# Bending stiffness from a staircase

Two negatively charged rings face each other with a doubly charged cation between them, as in magnesocene. How much does the cation's polarizability soften the molecule against bending? The answer is an energy curvature, yet it can be found by comparing angles along a staircase.

## The model

Each ring has charge $-1$, radius $a=2.28$ bohr and its centre at distance $h=3.85$ bohr from the cation. Bending turns each ring rigidly about the cation, until the angle centre–cation–centre is $180^\circ-\beta$. The attraction between the rings and the cation's charge then stays constant, and only two things change: the ring–ring repulsion $U(\beta)$ and the field at the cation,

$$F(\beta)=2f\sin(\beta/2),\qquad f=\frac{h}{(h^2+a^2)^{3/2}} .$$

Let the cation have polarizability $\alpha$ and carry a dipole $m$. In atomic units the energy that varies is

$$E(\beta,m)=U(\beta)-mF(\beta)+\frac{m^2}{2\alpha}.$$

## Two conditions, one torque

Setting $\partial E/\partial m=0$ gives the dipole that a bend induces. Setting $\partial E/\partial\beta=0$ gives the dipole needed to hold a bend:

$$m_{\rm ind}=\alpha F,\qquad m_{\rm hold}=\frac{U'}{F'} .$$

If the dipole always follows the field, the energy becomes $W=U-\tfrac12\alpha F^2$. Its slope is $W'=U'-\alpha FF'=F'\,(m_{\rm hold}-m_{\rm ind})$. Dividing by $U'=F'm_{\rm hold}$,

$$\frac{W'}{U'}=1-\frac{m_{\rm ind}}{m_{\rm hold}} .\tag{1}$$

This holds at any nonzero bend in the range drawn: the ratio of two dipoles gives the fraction of the restoring torque that polarization removes.

## The staircase

Now alternate the two conditions. Take a bend $\beta_n$, find the dipole it induces, then find the bend $\beta_{n+1}$ which that dipole holds:

$$m_{\rm hold}(\beta_{n+1})=m_{\rm ind}(\beta_n).$$

For small bends $U$ rises by $\tfrac12K\beta^2$ with $K=1/(8h)$. This comes from the shorter distance between the ring centres; the corrections for the rings' finite size cancel at this order. With $F\simeq f\beta$, the conditions become $m_{\rm ind}\simeq\alpha f\beta$ and $m_{\rm hold}\simeq K\beta/f$. Therefore

$$\frac{\beta_{n+1}}{\beta_n}\to r=\frac{\alpha f^2}{K},\qquad \frac{W''(0)}{U''(0)}=1-r .\tag{2}$$

The factor by which the angle changes per round is the fraction of the bending stiffness lost to polarization. Inserting $f$ and $K$ gives $r=\alpha/\alpha_c$, with $\alpha_c=(h^2+a^2)^3/(8h^3)\simeq17.6$ bohr³.

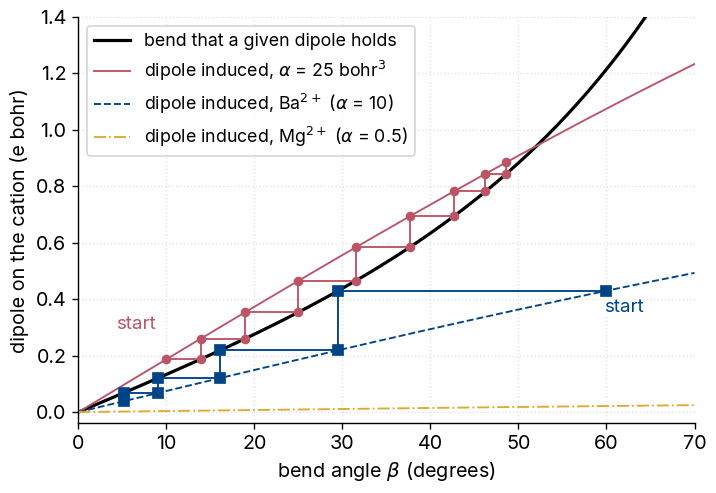

## Test on the blue staircase

Each horizontal segment carries a dipole from a coloured line to the black curve; each vertical segment finds the dipole induced at the new angle. The rounds are steps of a calculation, not a motion in time.

For $\alpha=10$, equation (2) predicts $r=10/17.6=0.57$. Follow the blue squares on the black curve towards the origin. One lies near $16^\circ$ and the next near $9^\circ$, a ratio of 0.56.

Now use dipoles alone. On the vertical segment near $9^\circ$, the upper square stands at about 0.12 and the lower at about 0.07. Their ratio is 0.58. Within reading error, the comparison of angles at one dipole and the comparison of dipoles at one angle give the same number. Polarization has taken somewhat more than half of the stiffness.

The long first step marks where the small-bend rule ends. From $60^\circ$ the angle falls to about $30^\circ$, a ratio of 0.5. But at $60^\circ$ itself the dashed line stands at 0.43 and the black curve at about 1.2, a ratio of 0.36. The black curve bends upwards, so the two ratios part. Equation (1) decides which one gives the torque: the dipole ratio, so about 64% of the torque survives there.

## Test on the red staircase

For $\alpha=25$ the prediction is $r=25/17.6=1.42$. The first round goes from $10^\circ$ to about $14^\circ$, a factor of 1.4. Since $r>1$, the stiffness at the parallel form is negative: $1-r=-0.42$, against $+0.43$ for $\alpha=10$. Near the origin this is visible as two nearly equal gaps, the red line above the black curve and the dashed line below it. Each gap, multiplied by the same $F'$, is the net torque left after repulsion and polarization have competed. For $\alpha=25$ it drives the bend almost as strongly as it opposes the bend for $\alpha=10$.

The red steps lengthen at first, because a factor not far below 1.4 multiplies a growing angle. Beyond about $30^\circ$ the upward bend of the black curve wins, and the steps shrink towards the crossing. There $m_{\rm ind}=m_{\rm hold}$, and (1) gives zero torque. To the left of the crossing $W'$ is negative, to the right positive, so the angle you read beneath it is the energy minimum along this bend.

## What carries over to real ions

The red cation is hypothetical. The values for Ba²⁺ and Mg²⁺ are calculated free-ion polarizabilities, and both lines use the ring distance chosen for magnesocene. A larger cation holds its rings farther away, which raises $\alpha_c$ and lowers $r$. The model also omits orbital overlap and short-range repulsion, and it allows only this one motion, so it does not explain the bent sandwiches found in nature. For Mg²⁺ it gives $r=0.5/17.6\simeq0.03$: polarization of the cation leaves the bending stiffness almost untouched.